# Dopant balance at a moving oxide–silicon interface

When doped silicon oxidises, the advancing interface meets the dopant of the silicon it consumes, while the new oxide takes up dopant at a concentration set by segregation. Diffusion in the silicon has to carry the difference between these two rates. I derive the boundary condition that expresses this balance, find the segregation coefficient at which a uniformly doped wafer stays uniform, and then solve for the profile under parabolic oxide growth.

## 1. Premises and conventions

**P1. Geometry.** The wafer is planar and semi-infinite, and its lattice is at rest. The coordinate $y$ is measured from the original surface and increases into the silicon. The oxide has thickness $X(t)$, with $X(0)=0$. Its growth rate $v_{\rm ox}=dX/dt>0$ is prescribed and independent of the doping.

**P2. Volume change.** New oxide forms at the interface and pushes the older oxide outward without deforming it. Each consumed silicon atom ends up in the oxide. Let $n_{\rm Si}$ and $n_{\rm ox}$ be the constant numbers of silicon atoms per unit volume of crystal and of oxide. An oxide of thickness $X$ holds $n_{\rm ox}X$ silicon atoms per unit area, so the silicon thickness consumed is $aX$, with

$$a=\frac{n_{\rm ox}}{n_{\rm Si}}.$$

I take $0<a<1$. The interface then lies at $y=aX$ and the outer face of the oxide at $y=-(1-a)X$.

**P3. Transport in the silicon.** The dopant concentration $C$, counted in atoms per unit volume, obeys Fick's law $J=-D\,\partial C/\partial y$ with a constant diffusivity $D>0$. There are no sources or sinks, so

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial y^2},\qquad y>aX(t). \tag{1}$$

**P4. No transport in the oxide.** Dopant does not move relative to the oxide that contains it, and none is exchanged with the ambient.

**P5. Segregation.** The interface stores no dopant of its own, and its two sides are in local equilibrium. With $C_s$ the concentration on the silicon side and $C_{\rm ox}$ that on the oxide side, I define the segregation coefficient as silicon over oxide,

$$m=\frac{C_s}{C_{\rm ox}}, \tag{2}$$

and take it to be a positive constant. Both concentrations are per unit volume.

**P6. Initial state.** From section 3 on, the wafer starts with a uniform concentration $C_B>0$. I consider solutions that are smooth for $t>0$ and for which $C-C_B$ and its derivatives fall off with depth fast enough for the integrals below to converge.

## 2. The flux balance

I fix a plane $y=L$ in the silicon, deeper than the interface throughout the time considered, and count the dopant per unit area between this plane and the outer face of the oxide.

In a time $dt$ the oxide gains a layer of thickness $v_{\rm ox}\,dt$. By (2) this layer forms with the concentration $C_s/m$, and by P4 it keeps its content afterwards. The amount $N_{\rm ox}$ in the oxide therefore grows at the rate

$$\frac{dN_{\rm ox}}{dt}=v_{\rm ox}\,\frac{C_s}{m}. \tag{3}$$

The amount in the silicon is $N_{\rm Si}=\int_{aX}^{L}C\,dy$. Its lower limit moves with velocity $a\,v_{\rm ox}$, so the Leibniz rule gives

$$\frac{dN_{\rm Si}}{dt}=-a\,v_{\rm ox}C_s+\int_{aX}^{L}\frac{\partial C}{\partial t}\,dy .$$

I insert (1) and integrate:

$$\frac{dN_{\rm Si}}{dt}=-a\,v_{\rm ox}C_s+D\left.\frac{\partial C}{\partial y}\right|_{L}-D\left.\frac{\partial C}{\partial y}\right|_{aX}. \tag{4}$$

Nothing crosses the outer face (P4) and nothing is stored at the interface (P5). The sum of the two amounts thus changes at the rate at which dopant enters through the fixed plane,

$$\frac{d}{dt}\left(N_{\rm ox}+N_{\rm Si}\right)=-J(L)=D\left.\frac{\partial C}{\partial y}\right|_{L}.$$

When I substitute (3) and (4), the terms at $L$ cancel, and there remains

$$v_{\rm ox}\frac{C_s}{m}-a\,v_{\rm ox}C_s-D\left.\frac{\partial C}{\partial y}\right|_{aX}=0 .$$

Next I measure depth from the moving interface, $x=y-aX(t)$. The space derivatives are unchanged, while the time derivative at fixed $y$ becomes $\partial/\partial t-a\,v_{\rm ox}\,\partial/\partial x$, with the new time derivative taken at fixed $x$. Equation (1) turns into

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}+a\,v_{\rm ox}\frac{\partial C}{\partial x},\qquad x>0, \tag{5}$$

and the balance becomes

$$\boxed{\,D\left.\frac{\partial C}{\partial x}\right|_{x=0}=v_{\rm ox}\,C_s\left(\frac1m-a\right)\,} \tag{6}$$

with $x$ pointing into the silicon.

I can read the same condition as continuity of flux in the frame of the interface. In that frame the silicon moves with velocity $-a\,v_{\rm ox}$. The oxide moves with velocity $-(1-a)v_{\rm ox}$ relative to the wafer, and hence with $-v_{\rm ox}$ relative to the interface. Equating the dopant fluxes on the two sides gives

$$-D\left.\frac{\partial C}{\partial x}\right|_{0}-a\,v_{\rm ox}C_s=-v_{\rm ox}C_{\rm ox},$$

which is (6) once (2) is used. The factor $a$ appears because the two materials pass the interface at different speeds.

The initial profile did not enter this argument, so (6) also governs the drive-in of a predeposited layer. For a layer whose concentration and gradient vanish at great depth, I let $L\to\infty$ in (4) and use (6) to obtain $dN_{\rm Si}/dt=-v_{\rm ox}C_s/m$. The silicon then loses dopant at any finite $m$ for as long as $C_s>0$, whichever sign the surface gradient has.

## 3. The neutral segregation coefficient

The constant function $C=C_B$ satisfies (5) and the initial condition. Inserted in (6), it requires

$$0=v_{\rm ox}C_B\left(\frac1m-a\right).$$

Since $v_{\rm ox}$ and $C_B$ are positive, the necessary and sufficient condition for the uniform profile to be a solution is that $m$ equal

$$\boxed{\,m_0=\frac1a\,} \tag{7}$$

This neutral value contains neither $D$ nor the growth law, and it exceeds 1 because $a<1$.

To see what (7) means, I count dopant per silicon atom on each side. The ratio of the oxide's value to the crystal's is

$$k=\frac{C_{\rm ox}/n_{\rm ox}}{C_s/n_{\rm Si}}=\frac{1}{am}. \tag{8}$$

Neutrality is $k=1$: the oxide forms with the same number of dopant atoms per silicon atom as the crystal it replaces. Those atoms occupy a volume $1/a$ times larger, so the concentration per unit volume drops by the factor $a$ across the interface. At $m=1$, by contrast, a layer of oxide $dX$ takes up $C_s\,dX$, while the silicon consumed supplies $aC_s\,dX$. The deficit $(1-a)C_s\,dX$ has to diffuse out of the wafer.

For the other values of $m$ I introduce the excess concentration and a mismatch parameter,

$$u=C-C_B,\qquad \delta=a-\frac1m=a(1-k).$$

The sign of $\delta$ is that of $m-m_0$. The function $u$ obeys (5), starts from zero, and has the boundary condition

$$D\,u_x(0,t)=-v_{\rm ox}\,\delta\,(C_B+u_s). \tag{9}$$

Here the subscripts $x$ and $t$ denote partial derivatives, and the subscript $s$ denotes the value at $x=0$.

The excess dose in the silicon is $Q=\int_0^\infty u\,dx$. Integrating (5) over depth and using (9), I find

$$\frac{dQ}{dt}=-D\,u_x(0,t)-a\,v_{\rm ox}u_s=v_{\rm ox}\left(aC_B-\frac{C_s}{m}\right). \tag{10}$$

Thus $Q$ is the dopant originally present in the consumed silicon minus the dopant now in the oxide.

## 4. Depletion or pile-up for any bounded growth rate

Equation (9) fixes the slope at the surface, but I also want the sign of $u$ at every depth. In this section I assume $v_{\rm ox}\le v_{\max}$ over the time considered and leave the growth law otherwise free.

For $\delta\neq0$ I define $w$ as the part of $u$ whose sign is opposite to that of $\delta$: $w=u$ where $\delta\,u<0$, and $w=0$ elsewhere. For $\delta=0$ I put $w=u$. The aim is to show that $w$ vanishes. Let

$$W=\int_0^\infty w^2\,dx,\qquad G=\int_0^\infty w_x^2\,dx .$$

As a function of $u$, the square $w^2$ is continuously differentiable with derivative $2w$. Hence

$$\frac12\frac{dW}{dt}=\int_0^\infty w\,u_t\,dx=\int_0^\infty w\left(D\,u_{xx}+a\,v_{\rm ox}u_x\right)dx .$$

Where $w$ is nonzero it coincides with $u$, so $w\,u_x=w\,w_x$ and, almost everywhere, $w_xu_x=w_x^2$. I integrate the first term by parts and the second directly:

$$\frac12\frac{dW}{dt}=-D\,w_s\,u_x(0,t)-DG-\frac12\,a\,v_{\rm ox}w_s^2 .$$

With (9) and $w_su_s=w_s^2$ this becomes

$$\frac12\frac{dW}{dt}=v_{\rm ox}C_B\,\delta\,w_s+\kappa\,v_{\rm ox}w_s^2-DG,\qquad \kappa=\delta-\frac a2 . \tag{11}$$

The first term on the right is zero or negative by the definition of $w$. For the second, the Cauchy–Schwarz inequality gives

$$w_s^2=-2\int_0^\infty w\,w_x\,dx\le2\sqrt{WG}.$$

I drop the first term, insert this bound and complete the square:

$$\frac12\frac{dW}{dt}\le2|\kappa|v_{\rm ox}\sqrt{WG}-DG=\frac{\kappa^2v_{\rm ox}^2}{D}\,W-D\left(\sqrt G-\frac{|\kappa|v_{\rm ox}}{D}\sqrt W\right)^2 .$$

It follows that $dW/dt\le(2\kappa^2v_{\max}^2/D)\,W$. The product $W\exp(-2\kappa^2v_{\max}^2t/D)$ therefore cannot increase. It starts at zero and cannot be negative, so it stays zero, and $w=0$ everywhere. For $\delta\ne0$ this proves $\delta\,u\ge0$ at all depths. For $\delta=0$ it proves that the uniform profile is the unique solution.

At the surface the inequality is strict when $\delta\neq0$. Suppose that $u_s=0$ at some $t>0$. Then (9) gives $\delta\,u_x(0,t)=-v_{\rm ox}\delta^2C_B/D<0$, so $\delta\,u$ would be negative just below the surface, which I have excluded. The three cases are:

- **Depletion, $m<1/a$.** Here $C\le C_B$ at all depths and $C_s<C_B$.
- **Neutrality, $m=1/a$.** Here $C=C_B$ at all depths.
- **Pile-up, $m>1/a$.** Here $C\ge C_B$ at all depths and $C_s>C_B$.

In the interval $1<m<1/a$ the silicon side of the interface is richer in dopant than the oxide side, and the wafer is nevertheless depleted.

## 5. The profile under parabolic growth

To obtain the size of the effect I now take the growth law

$$X=\sqrt{Bt},\qquad v_{\rm ox}=\frac{X}{2t},$$

with a constant $B$. This rate is unbounded as $t\to0$, so I establish the sign anew from the solution itself.

The interface position and the diffusion length both grow as $\sqrt t$. In the variable

$$\eta=\frac{y}{2\sqrt{Dt}}=\frac{x+aX}{2\sqrt{Dt}}$$

the interface therefore stays at the fixed value

$$\lambda=\frac{aX}{2\sqrt{Dt}}=\frac a2\sqrt{\frac BD}. \tag{12}$$

I look for a solution of the form $u=f(\eta)$. Since $\partial\eta/\partial t=-\eta/(2t)$ at fixed $y$, equation (1) reduces to $f''+2\eta f'=0$, and so $f'$ is proportional to $e^{-\eta^2}$. The solution that vanishes as $\eta\to\infty$ is a multiple of

$$\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-z^2}dz .$$

It also meets the initial condition, because $\eta\to\infty$ as $t\to0$ at any fixed $y>0$. Normalising to the value at the interface gives

$$C(x,t)=C_B+(C_s-C_B)\,\frac{\operatorname{erfc}\left(\lambda+x/(2\sqrt{Dt})\right)}{\operatorname{erfc}\lambda}, \tag{13}$$

with $C_s$ independent of time.

The flux balance determines $C_s$. Differentiating (13), I get

$$D\left.\frac{\partial C}{\partial x}\right|_{0}=-(C_s-C_B)\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erfc}\lambda}. \tag{14}$$

By (12), $a\,v_{\rm ox}=\lambda\sqrt{D/t}$. With (8), the right side of (6) is then $-(1-k)\,C_s\,\lambda\sqrt{D/t}$. Both sides carry the factor $\sqrt{D/t}$, so a single constant $C_s$ satisfies (6) at all times. Cancelling that factor leaves

$$C_s-C_B=(1-k)\,g\,C_s,\qquad g(\lambda)=\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda , \tag{15}$$

and therefore

$$\boxed{\,\frac{C_s}{C_B}=\frac{1}{1-\left(1-\dfrac{1}{am}\right)g(\lambda)}\,} \tag{16}$$

### Sign and bounds

The substitution $z=\lambda+r/(2\lambda)$ in the integral for $\operatorname{erfc}\lambda$ gives

$$g(\lambda)=\int_0^\infty\exp\left(-r-\frac{r^2}{4\lambda^2}\right)dr .$$

The integrand is positive, smaller than $e^{-r}$, and increasing in $\lambda$. So $g$ increases with $\lambda$ and lies between 0 and 1. By dominated convergence it tends to 0 as $\lambda\to0$ and to 1 as $\lambda\to\infty$.

Equation (16) can be written as

$$\frac{C_B}{C_s}=(1-g)+g\,k ,$$

which is a weighted mean of 1 and $k$. Hence $C_s$ is positive and lies between $C_B$ and $C_B/k=am\,C_B$. It is below $C_B$ for $m<1/a$ and above $C_B$ for $m>1/a$, and by (13) the excess has the same sign at every depth. The border is again (7), whatever the value of $\lambda$.

In the limit $\lambda\to0$, where diffusion outruns the interface, $C_s$ tends to $C_B$. In the limit $\lambda\to\infty$ it tends to $am\,C_B$. The oxide concentration then tends to $aC_B$, the value at which the oxide contains all the dopant of the silicon it has replaced.

### Dose and width of the disturbed layer

Integration by parts gives

$$\int_\lambda^\infty\operatorname{erfc}\eta\,d\eta=\frac{e^{-\lambda^2}}{\sqrt\pi}-\lambda\operatorname{erfc}\lambda=\lambda\,\frac{1-g}{g}\,\operatorname{erfc}\lambda .$$

I apply this to (13), with $dx=2\sqrt{Dt}\,d\eta$ and $2\lambda\sqrt{Dt}=aX$. The excess dose is

$$Q=(C_s-C_B)\,\ell,\qquad \ell=aX\,\frac{1-g}{g}. \tag{17}$$

The length $\ell$ is the width of a rectangular layer with the same surface excess and the same dose. It is independent of $m$ and grows as $\sqrt t$.

With (15), equation (17) becomes $Q=aX(1-k)(1-g)\,C_s$. For comparison I integrate the balance (10) at constant $C_s$:

$$Q=aXC_B-\frac{XC_s}{m}=aX\,(C_B-kC_s). \tag{18}$$

The weighted mean above gives $C_B-kC_s=(1-k)(1-g)\,C_s$, so the two expressions agree. The dopant missing from the oxide is the dopant found in the excess profile.

### Range of validity

The boundary condition (6) rests on P1–P5. The neutral value (7) adds the uniform start P6. The division into depletion and pile-up holds for any bounded positive growth rate, by section 4, and for the parabolic solution (13). Equations (12)–(18) require $X=\sqrt{Bt}$ from $t=0$ with constant $B$.

## 6. Numerical illustration

I take a model of phosphorus-doped silicon oxidised in steam at 1000 °C, with the given segregation coefficient $m=$ 10. The initial doping is $C_B=$ 10¹⁶ cm⁻³, and the oxidation lasts 3600 s. I assume parabolic growth from a bare surface and three model parameters:

- an assumed consumption ratio $a=$ 0.44;
- an assumed growth constant $B=$ 10⁻¹² cm²/s;
- an assumed diffusivity $D=$ 10⁻¹⁴ cm²/s.

The temperature enters through $m$, $B$ and $D$, and the numbers that follow belong to this model.

**Sign.** The neutral coefficient (7) is $m_0=$ 2.27. The given $m$ exceeds it, and (8) gives $k=$ 0.227, so the phosphorus piles up.

**Surface concentration.** The oxide reaches $X=$ 600 nm and consumes 264 nm of silicon, while $\sqrt{Dt}=$ 60 nm. Equation (12) gives $\lambda=$ 2.20, and (15) gives $g=$ 0.919. From (16), $C_s/C_B=$ 3.45, which lies between 1 and the upper bound $am=$ 4.40. The surface concentration is $C_s=$ 3.45 × 10¹⁶ cm⁻³. Because $C_s$ is constant in time, the oxide is uniformly doped, at $C_s/m=$ 3.45 × 10¹⁵ cm⁻³.

**Fluxes.** At the end of the oxidation the growth rate is $v_{\rm ox}=$ 0.0833 nm/s. The three terms of (6) are then:

| Term | Expression | Flux (cm⁻² s⁻¹) |
|---|---|---|
| Swept up by the interface | $a\,v_{\rm ox}C_s$ | 1.26 × 10⁸ |
| Built into the oxide | $v_{\rm ox}C_s/m$ | 2.87 × 10⁷ |
| Diffusing back into the silicon | $-D\,\partial C/\partial x$ at $x=0$, from (14) | 9.77 × 10⁷ |

The first flux equals the sum of the other two.

**Doses.** The consumed silicon originally held $aXC_B=$ 2.64 × 10¹¹ cm⁻². Of this, $XC_s/m=$ 2.07 × 10¹¹ cm⁻², or 78.3 %, is now in the oxide. The remainder, $Q=$ 5.72 × 10¹⁰ cm⁻², forms the pile-up, whose width by (17) is $\ell=$ 23.4 nm.

**Position of the border.** Keeping $\lambda$ fixed and varying $m$ in (16) places this case relative to the neutral one:

| $m$ | $k=1/(am)$ | $C_s/C_B$ | Silicon surface |
|---|---|---|---|
| 1 | 2.27 | 0.461 | depleted |
| 2 | 1.14 | 0.889 | depleted |
| 2.27 | 1 | 1 | unchanged |
| 10 | 0.227 | 3.45 | piled up |

The model wafer passes from depletion to pile-up at $m=$ 2.27, and with $m=$ 10 its surface holds 3.45 times the bulk phosphorus concentration.

Compared with the limit $C_s/C_B=am$, in which the oxide keeps all the dopant of the consumed silicon, diffusion holds the surface closer to the bulk concentration, and the more so the smaller $\lambda$ is. The plot shows this limit and (16) against $m$ at fixed $a=$ 0.44 and $B$, for the model wafer with $\lambda=$ 2.20 and for two larger diffusivities that give $\lambda=$ 0.696 and 0.220. All the curves cross $C_s=C_B$ at $m_0=$ 2.27, so $\lambda$ affects the size of the depletion or pile-up but not the border between them.

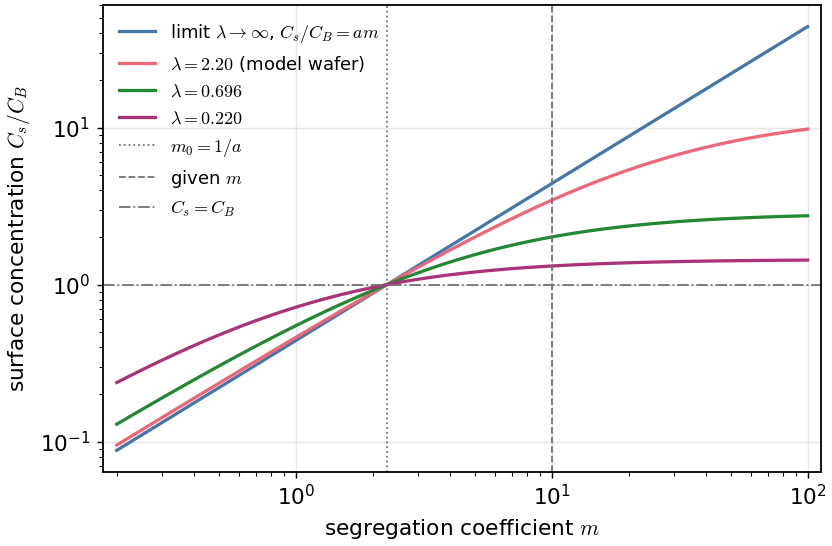

